\section*{Four growth rates in a binary supercycle: SrO and TiO$_2$ cycles for SrTiO$_3$}

The composition of each supercycle after the first, in a film grown from two kinds of ALD cycle, follows from four numbers, provided that each cycle responds to the type of the cycle just before it and to nothing earlier. This page derives the composition formula, then builds a small surface model in which that premise holds exactly and the four numbers can be calculated.

\subsection*{Conventions}

Cycle A deposits SrO and cycle B deposits TiO$_2$. A cycle consists of a metal precursor dose, a purge, a water dose and a purge. One supercycle is $m$ A cycles followed by $n$ B cycles, with $m,n\ge 1$, and it is repeated.

The uptake $g_{XY}$ is the number of X cations added per unit of substrate area by one X cycle on a surface last treated with a Y cycle. The first index names what is deposited, the second what lies beneath. All four uptakes are positive, and no cycle removes cations deposited earlier. The composition is the cation fraction
\begin{equation}
x_B=\frac{N_B}{N_A+N_B},
\label{eq:xdef}
\end{equation}
where $N_A$ and $N_B$ are the Sr and Ti cations added per area in one supercycle. Stoichiometric SrTiO$_3$ has $x_B=1/2$.

\subsection*{The general formula}

From the second supercycle on, the first A cycle follows a B cycle and adds $g_{AB}$. The other $m-1$ A cycles follow an A cycle and add $g_{AA}$ each. The first B cycle adds $g_{BA}$, and the other $n-1$ add $g_{BB}$ each. Hence
\begin{equation}
N_A=g_{AB}+(m-1)g_{AA},\qquad N_B=g_{BA}+(n-1)g_{BB},
\label{eq:counts}
\end{equation}
and
\begin{equation}
x_B=\frac{g_{BA}+(n-1)g_{BB}}{g_{AB}+(m-1)g_{AA}+g_{BA}+(n-1)g_{BB}} .
\label{eq:four}
\end{equation}

The very first A cycle lands on the substrate and adds some other amount, $g_{As}$. After $K$ supercycles the whole film therefore has
\begin{equation}
x_B^{(K)}=\frac{K N_B}{K(N_A+N_B)+g_{As}-g_{AB}},
\label{eq:start}
\end{equation}
which tends to \eqref{eq:four} as $K\to\infty$. Each supercycle after the first has the composition \eqref{eq:four} without any limit.

\subsection*{A small surface model}

Describe the surface by one variable, its hydroxyl density $h$. Two rules define the model.

\begin{enumerate}
\item \textbf{Precursor dose.} Each X cation that adsorbs consumes $\nu_X$ hydroxyls, as a mean over adsorption events. The dose lasts until no hydroxyls are left.
\item \textbf{Water dose.} Water removes the remaining ligands and sets the hydroxyl density to $h_X$, a value fixed by the cycle type X, whatever the density was before.
\end{enumerate}

Rule 1 is a balance: $\mathrm{d}N=-\mathrm{d}h/\nu_X$. A first-order rate is one way to realise it. With dose $D$ and rate coefficient $\kappa$, $\mathrm{d}N/\mathrm{d}D=\kappa h$ and $h=h_Y e^{-\nu_X\kappa D}$, so the saturated uptake is
\begin{equation}
g_{XY}=\int_0^\infty \kappa h_Y e^{-\nu_X\kappa D}\,\mathrm{d}D=\frac{h_Y}{\nu_X}.
\label{eq:gh}
\end{equation}
The coefficient $\kappa$ drops out, because the dose lasts until the hydroxyls are used up. Rule 2 makes $h_Y$ depend on the preceding cycle alone. The premise of \eqref{eq:four} is thus a consequence of the two rules.

The four uptakes are
\begin{equation}
g_{AA}=\frac{h_A}{\nu_A},\quad g_{AB}=\frac{h_B}{\nu_A},\quad g_{BA}=\frac{h_A}{\nu_B},\quad g_{BB}=\frac{h_B}{\nu_B}.
\label{eq:gs}
\end{equation}

\subsubsection*{Four cycles suffice}

Each cycle realises one ordered pair of deposited and underlying type. There are four such pairs, so a supercycle that contains them all needs at least four cycles. The sequence AABB, with $m=n=2$, reaches this minimum. Follow the hydroxyl density through it:

\begin{center}
\begin{tabular}{cccc}
\hline
cycle & density at start & cations added & density at end\\
\hline
A & $h_B$ & $h_B/\nu_A$ & $h_A$\\
A & $h_A$ & $h_A/\nu_A$ & $h_A$\\
B & $h_A$ & $h_A/\nu_B$ & $h_B$\\
B & $h_B$ & $h_B/\nu_B$ & $h_B$\\
\hline
\end{tabular}
\end{center}

The last density equals the first, so the sequence repeats itself. Adding the rows gives $N_A=(h_A+h_B)/\nu_A$ and $N_B=(h_A+h_B)/\nu_B$, and therefore
\begin{equation}
x_B(2{:}2)=\frac{\nu_A}{\nu_A+\nu_B}.
\label{eq:aabb}
\end{equation}
Both hydroxyl densities cancel, because each metal meets each surface once. The general formula \eqref{eq:four} with the uptakes \eqref{eq:gs} gives the same fraction.

For any $m$ and $n$ the model yields
\begin{equation}
\frac{N_B}{N_A}=\frac{\nu_A}{\nu_B}\,\frac{h_A+(n-1)h_B}{h_B+(m-1)h_A}.
\label{eq:ratio}
\end{equation}

\subsection*{Numbers for a model SrO/TiO$_2$ process}

Take assumed hydroxyl densities of 9 nm$^{-2}$ after an SrO cycle and 3 nm$^{-2}$ after a TiO$_2$ cycle. Assume also that an Sr cation consumes 2 hydroxyls and a Ti cation 3. The results below belong to this model. Equation \eqref{eq:gs} gives:

\begin{center}
\begin{tabular}{lc}
\hline
uptake & value (nm$^{-2}$)\\
\hline
$g_{AA}$, Sr on SrO & 4.50\\
$g_{AB}$, Sr on TiO$_2$ & 1.50\\
$g_{BA}$, Ti on SrO & 3\\
$g_{BB}$, Ti on TiO$_2$ & 1\\
\hline
\end{tabular}
\end{center}

The next table compares \eqref{eq:four} with the mixture rule
\begin{equation}
x_{\mathrm{mix}}=\frac{n g_{BB}}{m g_{AA}+n g_{BB}},
\label{eq:mix}
\end{equation}
which gives every cycle the uptake it has on its own oxide.

\begin{center}
\begin{tabular}{ccccc}
\hline
$m{:}n$ & $N_A$ (nm$^{-2}$) & $N_B$ (nm$^{-2}$) & $x_B$ & $x_{\mathrm{mix}}$\\
\hline
1:1 & 1.50 & 3 & 0.667 & 0.182\\
2:2 & 6 & 4 & 0.400 & 0.182\\
1:2 & 1.50 & 4 & 0.727 & 0.308\\
2:4 & 6 & 6 & 0.500 & 0.308\\
4:8 & 15 & 10 & 0.400 & 0.308\\
\hline
\end{tabular}
\end{center}

The last three rows have the same ratio of cycle numbers and three different compositions. The mixture rule cannot tell them apart.

\subsubsection*{Why the length of the supercycle matters}

Replace $m{:}n$ by $km{:}kn$ and treat $k$ as continuous. Differentiating \eqref{eq:ratio} gives
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}k}\frac{N_B}{N_A}=-\frac{(h_A-h_B)(m h_A+n h_B)}{\nu_A\nu_B N_A^2}.
\label{eq:slope}
\end{equation}
For $h_A>h_B$, as assumed here, a longer supercycle at a fixed cycle ratio is poorer in Ti. The reason is visible in \eqref{eq:counts}. The interface cycles add extra Ti, since Ti then meets the surface rich in hydroxyls, and they add less Sr, since Sr then meets the poor one. There is one interface of each kind per supercycle, whatever its length. As $k\to\infty$ their share vanishes, and \eqref{eq:four} tends to the mixture rule \eqref{eq:mix}.

Lengthening the supercycle from $m{:}n$ to $km{:}kn$ is plotted for $m{:}n=1{:}2$, with the hydroxyl densities held at $h_A=$ 9 nm$^{-2}$ and $h_B=$ 3 nm$^{-2}$ and the consumptions at $\nu_A=$ 2 and $\nu_B=$ 3. The Ti fraction falls steeply at first, through the three supercycles of the table, and then slowly approaches the mixture rule from above. At $k=12$ it is still 0.338, against the limit of 0.308.

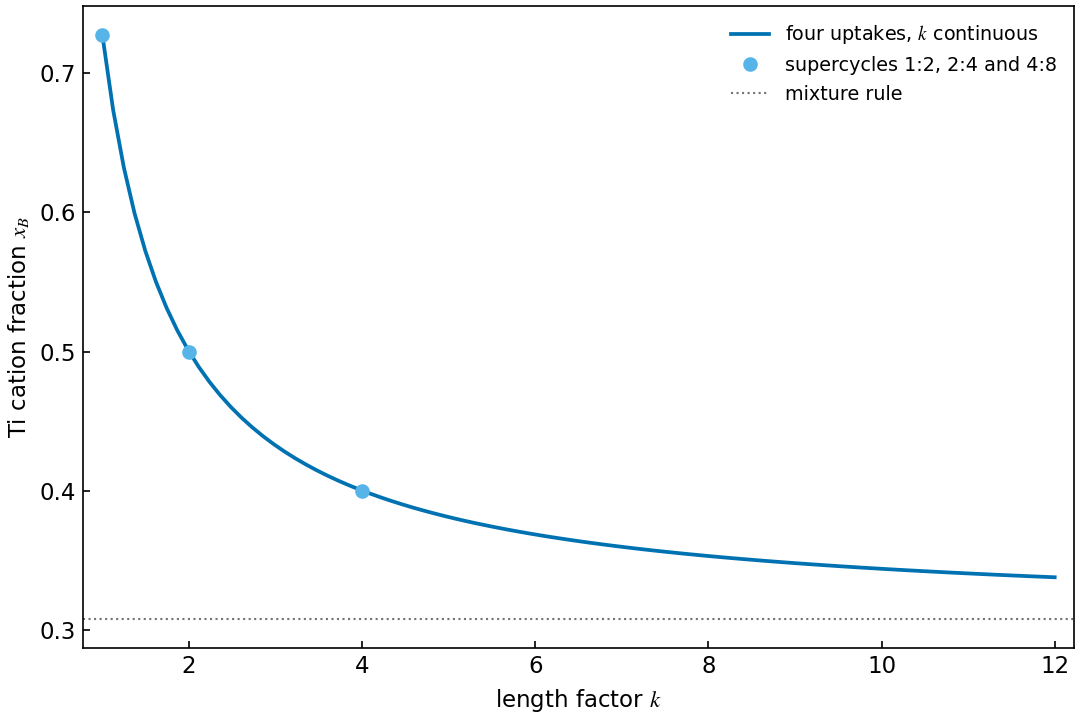

\subsubsection*{Choosing a stoichiometric supercycle}

Setting $N_A=N_B$ in \eqref{eq:counts} and solving for $n$ gives
\begin{equation}
n^*=1+\frac{g_{AB}+(m-1)g_{AA}-g_{BA}}{g_{BB}}.
\label{eq:nstar}
\end{equation}
The supercycle is usable when $n^*$ is a positive integer. For $m=2$ the model gives $n^*=$ 4, the 2:4 row of the table.

For $m=1$ there is no solution: Ti already outnumbers Sr at $n=1$, and each further TiO$_2$ cycle adds more Ti. A single SrO cycle per supercycle cannot give SrTiO$_3$ in this model.

The mixture rule would pair two SrO cycles with 9 TiO$_2$ cycles. Equation \eqref{eq:four} assigns that sequence a Ti fraction of 0.647, well away from the intended 1/2.

The thickness per supercycle follows if the stoichiometric film is dense cubic perovskite with the bulk lattice constant $a=$ 3.905 \AA{} (compiled value at room temperature, Zhang 2017). A cell of volume $a^3$ holds one Sr and one Ti, so
\begin{equation}
t=N_A a^3=N_B a^3 .
\label{eq:thick}
\end{equation}
The 2:4 supercycle adds 0.357 nm, or 0.915 of a unit-cell layer.

\subsection*{Comparison with the general statement}

The surface model obeys \eqref{eq:four} for all $m$ and $n$, but its uptakes are tied together. Equation \eqref{eq:gs} implies
\begin{equation}
g_{AA}\,g_{BB}=g_{AB}\,g_{BA}.
\label{eq:product}
\end{equation}
The general formula has no such condition. To cover any four positive uptakes, let the number of hydroxyls consumed depend on the underlying surface as well, so that $g_{XY}=h_Y/\nu_{XY}$. The preceding cycle still fixes each uptake, and the derivation of \eqref{eq:four} is unchanged.

The difference shows in how many compositions are needed to predict the rest. Multiplying all four uptakes by one factor leaves \eqref{eq:four} unchanged, so compositions can determine three ratios at most. Condition \eqref{eq:product} removes one of them and leaves two. Write $R_{m:n}=N_B/N_A=x_B/(1-x_B)$. From \eqref{eq:ratio},
\begin{equation}
R_{2:2}=\frac{\nu_A}{\nu_B},\qquad \rho\equiv\frac{R_{1:1}}{R_{2:2}}=\frac{h_A}{h_B},
\label{eq:fit}
\end{equation}
and every other supercycle follows:
\begin{equation}
R_{m:n}=R_{2:2}\,\frac{\rho+n-1}{1+(m-1)\rho}.
\label{eq:predict}
\end{equation}
With the table's values, $R_{1:1}=$ 2 and $R_{2:2}=$ 0.667 give $\rho=$ 3. Equation \eqref{eq:predict} then predicts $R_{2:4}=$ 1, in agreement with the direct count. If a third measured composition contradicts \eqref{eq:predict} while the premise of \eqref{eq:four} holds, condition \eqref{eq:product} is violated and the general four uptakes are needed.

\subsection*{What breaks the premise}

Weaken both rules. The precursor dose now ends while a fraction $s$ of the hydroxyls is left, and water leaves a fraction $r$ of the deviation from $h_X$ that it meets, with $0<s<1$ and $0<r<1$. An X cycle that starts at density $h_{\mathrm{old}}$ then adds $(1-s)h_{\mathrm{old}}/\nu_X$ cations and ends at
\begin{equation}
h_{\mathrm{new}}=h_X+r\,(s\,h_{\mathrm{old}}-h_X).
\label{eq:memory}
\end{equation}
Let a run of A cycles start at density $h_0$, and let $h_1$ and $h_2$ be the densities after its first and second cycles. The second and third cycles add
\begin{equation}
u_2=\frac{(1-s)h_1}{\nu_A},\qquad u_3=\frac{(1-s)h_2}{\nu_A},
\label{eq:u}
\end{equation}
with $h_1=(1-r)h_A+rs\,h_0$ and $h_2=(1-r)h_A+rs\,h_1$. Their difference is
\begin{equation}
u_3-u_2=\frac{rs(1-s)\left[(1-r)h_A-(1-rs)h_0\right]}{\nu_A}.
\label{eq:du}
\end{equation}
Both cycles follow an A cycle, yet they add different amounts unless $(1-rs)h_0=(1-r)h_A$. No single $g_{AA}$ describes them, and \eqref{eq:four} loses its basis. At $r=0$ or $s=0$, \eqref{eq:memory} no longer contains $h_{\mathrm{old}}$, so the preceding cycle alone fixes each uptake and \eqref{eq:four} holds.

This gives a direct test of the premise: measure the Sr uptake cycle by cycle within a run of SrO cycles. Under the premise, all cycles from the second on add the same amount.